\section*{Question}

\textbf{Where should a soft-read reference go when the threshold distributions are skewed?}

I am modelling a three-bit charge-trap NAND cell in which retention loss gives each of the eight levels a long tail towards low threshold voltage. For a hard read I put each reference where two neighbouring densities cross. A soft read adds references on both sides of that point, and there I have no crossing to guide me. If I want to maximise the mutual information between the stored level and the read result, what condition fixes a reference, and what does that condition rest on?

\section*{Answer}

The reference belongs at a voltage where the posterior of the level is equally far, in Kullback--Leibler divergence, from the posteriors of the two bins that the reference separates. This follows by differentiating the information, and independently by an exchange argument that takes no derivative.

\subsection*{Definitions and statement}

The cell stores a level $x\in\{0,\dots,7\}$ with probability $P(x)>0$, and its threshold voltage $V$ then has density $f_x(v)$. A read compares $V$ without noise with an ordered set of references and reports the bin $Y$ that contains it. Logarithms are natural, so information is in nats; division by $\log 2$ gives bits. Define
\begin{equation}
w_x(v)=P(x)f_x(v),\qquad f(v)=\sum_x w_x(v),\qquad \pi_x(v)=\frac{w_x(v)}{f(v)} .
\end{equation}
Here $\pi(v)$ is the posterior of the level given $V=v$. Bin $j$ has probability $W_j$ and posterior $p_j(x)=P(x|j)$, where
\begin{equation}\label{eq:bin}
W_j=\int_j f\,dv,\qquad W_j\,p_j(x)=\int_j w_x\,dv .
\end{equation}
Every level is taken to have positive probability in every bin. With the divergence $D(p\|r)=\sum_x p(x)\log[p(x)/r(x)]$ and $0\log0=0$, the mutual information is
\begin{equation}\label{eq:mi}
I=I(X;Y)=\sum_j W_j\,D(p_j\|P).
\end{equation}

Single out one reference $q$ and hold the others fixed. Its neighbours $u<q<t$, which may be infinite, bound the bins $L=(u,q]$ and $R=(q,t]$. Suppose that all $f_x$ are continuous at $q$ and that $f(q)>0$. The claim is that a local maximum of $I$ at $q$ requires
\begin{equation}\label{eq:balance}
\boxed{\;\sum_x P(x)f_x(q)\log\frac{P(x|L)}{P(x|R)}=0\;}
\end{equation}
or, equivalently,
\begin{equation}\label{eq:kl}
D\bigl(\pi(q)\|p_L\bigr)=D\bigl(\pi(q)\|p_R\bigr).
\end{equation}
The two forms are equivalent because $\sum_x\pi_x\log\pi_x$ cancels in the difference of the divergences:
\begin{equation}\label{eq:g}
g(v)\equiv f(v)\Bigl[D\bigl(\pi(v)\|p_R\bigr)-D\bigl(\pi(v)\|p_L\bigr)\Bigr]
=\sum_x w_x(v)\log\frac{p_L(x)}{p_R(x)} .
\end{equation}
In $g(v)$ the bin posteriors stay those of the reference $q$ while $v$ varies.

\subsection*{Route 1: differentiate the information}

Write the joint probabilities of level and bin as
\begin{equation}
a_x=\int_u^q w_x\,dv,\qquad b_x=\int_q^t w_x\,dv ,
\end{equation}
so that $W_L=\sum_x a_x$, $W_R=\sum_x b_x$, $p_L(x)=a_x/W_L$ and $p_R(x)=b_x/W_R$. Since $\sum_jW_jp_j(x)=P(x)$, the terms of \eqref{eq:mi} that contain $\log P(x)$ add up to the entropy of the prior, which does not depend on $q$. The other bins do not depend on $q$ either. Hence
\begin{equation}\label{eq:pair}
I(q)=\text{const}+\sum_x a_x\log a_x-W_L\log W_L+\sum_x b_x\log b_x-W_R\log W_R .
\end{equation}
By the fundamental theorem of calculus, continuity at $q$ gives
\begin{equation}
\frac{da_x}{dq}=-\frac{db_x}{dq}=w_x(q),\qquad \frac{dW_L}{dq}=-\frac{dW_R}{dq}=f(q).
\end{equation}
The derivative of $z\log z$ is $\log z+1$, so
\begin{align}
\frac{dI}{dq}={}&\sum_x w_x(q)(\log a_x+1)-f(q)(\log W_L+1)\nonumber\\
&-\sum_x w_x(q)(\log b_x+1)+f(q)(\log W_R+1).
\end{align}
Insert $f(q)=\sum_xw_x(q)$. The added ones cancel within each line, and the logarithms combine to
\begin{equation}\label{eq:slope}
\frac{dI}{dq}=\sum_x w_x(q)\log\frac{a_x/W_L}{b_x/W_R}
=\sum_x P(x)f_x(q)\log\frac{P(x|L)}{P(x|R)} .
\end{equation}
At an interior maximum of a differentiable function the derivative vanishes (Fermat's theorem), which proves \eqref{eq:balance}.

If the densities are differentiable near $q$, a second differentiation gives
\begin{equation}\label{eq:curv}
I''=\sum_x w_x'\log\frac{p_L(x)}{p_R(x)}
+\left[\sum_x\frac{w_x^2}{a_x}-\frac{f^2}{W_L}\right]
+\left[\sum_x\frac{w_x^2}{b_x}-\frac{f^2}{W_R}\right],
\end{equation}
with all densities evaluated at $q$. A root of \eqref{eq:balance} is a local maximum if $I''<0$ and a local minimum if $I''>0$.

\subsection*{Route 2: exchange a slab between the bins}

Regard the read as replacing the posterior $\pi(v)$ by one representative distribution per bin, at a cost equal to the divergence between them. For any strictly positive representative $r$, split $\log(\pi_x/r(x))$ into $\log(\pi_x/p_j(x))+\log(p_j(x)/r(x))$. Multiply by $w_x=f\pi_x$, sum over $x$, integrate over bin $j$ and use \eqref{eq:bin}:
\begin{equation}\label{eq:split}
\int_j f\,D(\pi\|r)\,dv=\int_j f\,D(\pi\|p_j)\,dv+W_j\,D(p_j\|r).
\end{equation}
By Gibbs' inequality, $D\ge0$, with equality if and only if the two distributions coincide. The cheapest representative of a bin is therefore its own posterior.

Now choose $r=P$ and sum \eqref{eq:split} over the bins. The left side becomes $I(X;V)$, the information in the unquantised voltage, which is at most $\log8$. The last term becomes \eqref{eq:mi}. Thus
\begin{equation}
I(X;V)=\Lambda+I,\qquad \Lambda=\sum_j\int_j f\,D(\pi\|p_j)\,dv .
\end{equation}
Because $I(X;V)$ does not depend on the references, maximising $I$ is the same as minimising the total cost $\Lambda$.

Move the reference from $q$ to any $\tilde q$ in $(u,t)$, in two stages. First shift the boundary but keep the old representatives $p_L$ and $p_R$. For $\tilde q>q$ the slab between the two positions passes from $R$ to $L$, and the cost changes by
\begin{equation}
\int_q^{\tilde q} f\,\bigl[D(\pi\|p_L)-D(\pi\|p_R)\bigr]\,dv=-\int_q^{\tilde q}g\,dv .
\end{equation}
For $\tilde q<q$ the slab passes the other way, and the oriented integral supplies the reversed sign.

Second, replace the old representatives by the posteriors $\tilde p_L$ and $\tilde p_R$ of the new bins, whose probabilities are $\tilde W_L$ and $\tilde W_R$. By \eqref{eq:split} this lowers the cost of each bin by $\tilde W_jD(\tilde p_j\|p_j)$. The information gained is the total fall in cost:
\begin{align}
I(\tilde q)-I(q)&=\int_q^{\tilde q}g\,dv+\tilde W_L D(\tilde p_L\|p_L)+\tilde W_R D(\tilde p_R\|p_R)\label{eq:move}\\
&\ge\int_q^{\tilde q}g\,dv .\label{eq:bound}
\end{align}

Suppose $g(q)>0$. By continuity $g$ is positive in a neighbourhood of $q$, so every sufficiently small upward move raises $I$. Suppose instead $g(q)<0$. Then every sufficiently small downward move makes the oriented integral positive and again raises $I$. Both cases contradict a local maximum, so $g(q)=0$. With $f(q)>0$, this is \eqref{eq:kl}.

\subsection*{What each route assumes}

\textbf{Both routes} take the prior and the densities to be independent of the references, and take the information of a single cell about its level as the objective. The reference must be free to move continuously in both directions. The premise that every level has positive probability in every bin keeps $\log[p_L(x)/p_R(x)]$ finite, and $f(q)>0$ is needed to define $\pi(q)$. Neither route uses equal priors, the number of levels or any symmetry of the densities, so skewed tails are covered.

\textbf{Route 1} needs $I$ to be differentiable at $q$, which continuity of the densities there ensures. It uses no inequality for the divergence. It yields the slope \eqref{eq:slope} and, with the further premise of differentiable densities, the test \eqref{eq:curv} that separates maxima from minima.

\textbf{Route 2} needs Gibbs' inequality and integrable densities to reach \eqref{eq:bound}, which holds for moves of finite size. Continuity enters in the last step. If the densities jump at $q$ but have one-sided limits, the same two moves give the weaker condition
\begin{equation}
g(q^-)\ge0\ge g(q^+).
\end{equation}
Since \eqref{eq:bound} bounds the gain from below, it can exclude a maximum but cannot certify one.

\subsection*{A three-bit example}

Assume equal priors and the model distributions
\begin{equation}
\Pr(V>v\,|\,x)=\left[1+e^{(v-\mu_x)/\lambda_x}\right]^{-\lambda_x/s},\qquad
\mu_x=x\Delta,\qquad \lambda_x=\lambda_0+x\delta .
\end{equation}
The density $f_x$ is minus the derivative of this expression. Its lower tail varies as $e^{(v-\mu_x)/\lambda_x}$ and its upper tail as $e^{-(v-\mu_x)/s}$. The assumed parameters are $\Delta=0.6$ V, $s=0.03$ V, $\lambda_0=0.04$ V and $\delta=0.01$ V, so the lower tail is the longer one and grows with the level. All numbers below belong to this model, and every sum includes all eight levels.

Consider the boundary between levels 3 and 4. Hold the neighbouring references at the crossing of $f_2$ and $f_3$, 1.3769 V, and the crossing of $f_4$ and $f_5$, 2.5368 V. The table lists roots of \eqref{eq:balance}. The columns $D_L$ and $D_R$ are the two sides of \eqref{eq:kl} in nats, and the gain is $I$ with the reference minus $I$ without it.

\begin{center}
\begin{tabular}{lccccccc}
Case & $u$ (V) & $t$ (V) & $q$ (V) & $D_L$ & $D_R$ & $I''$ (nat/V$^2$) & Gain (millibit)\\
\hline
1. Hard read & 1.3769 & 2.5368 & 1.9619 & 1.8205 & 1.8205 & $-2.6$ & 236\\
2. Lower soft & 1.3769 & 1.9619 & 1.8753 & 0.0699 & 0.0699 & $-0.35$ & 2.98\\
3. Upper soft & 1.9619 & 2.5368 & 2.0441 & 0.0901 & 0.0901 & $-0.17$ & 2.20\\
4. Another root & 1.9619 & 2.5368 & 2.2286 & 0.0146 & 0.0146 & $0.064$ & 1.48\\
5. Centre reset & 1.8753 & 2.0441 & 1.9548 & 0.3101 & 0.3101 & $-0.64$ & 2.89
\end{tabular}
\end{center}

\textbf{The crossing is not balanced.} The densities $f_3$ and $f_4$ cross at 1.9566 V. A reference there has $D_L=1.60$ and $D_R=2.04$, so the slope \eqref{eq:slope} is positive. The maximum of case 1 lies 5.3 mV higher. Moving to it gains 0.0538 millibit, of which the integral in \eqref{eq:move} supplies 0.0408 and the two divergences supply 0.0130.

\textbf{The same condition places the soft references.} Cases 2 and 3 add one reference on each side of the hard one. Both are local maxima, and the ratio $f_4/f_3$ there is 0.046 and 42, respectively.

\textbf{Balance is necessary but not sufficient.} Case 4 has the same neighbours as case 3 and also satisfies \eqref{eq:kl}, but its curvature is positive, so it is a local minimum.

How does the information change as this reference moves across the whole interval between its neighbours? The plot shows the gain against $q$, with $u=1.9619$ V and $t=2.5368$ V held fixed. The gain rises to the maximum of case 3, falls to the minimum of case 4 and passes through a second maximum nearer the crossing of $f_4$ and $f_5$; all three points satisfy \eqref{eq:balance}, so the condition alone does not choose among them.

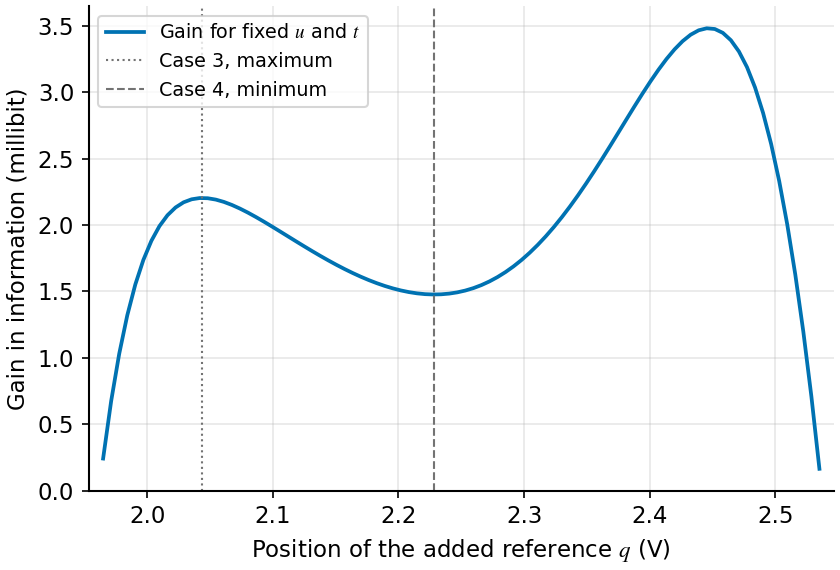

\textbf{The references are coupled.} Adding the two soft references changes both bins of the central one. Balancing it again (case 5) lowers it by 7.1 mV, which in turn changes a bin of each soft reference. A joint maximum over all references must therefore satisfy \eqref{eq:balance} at every reference simultaneously.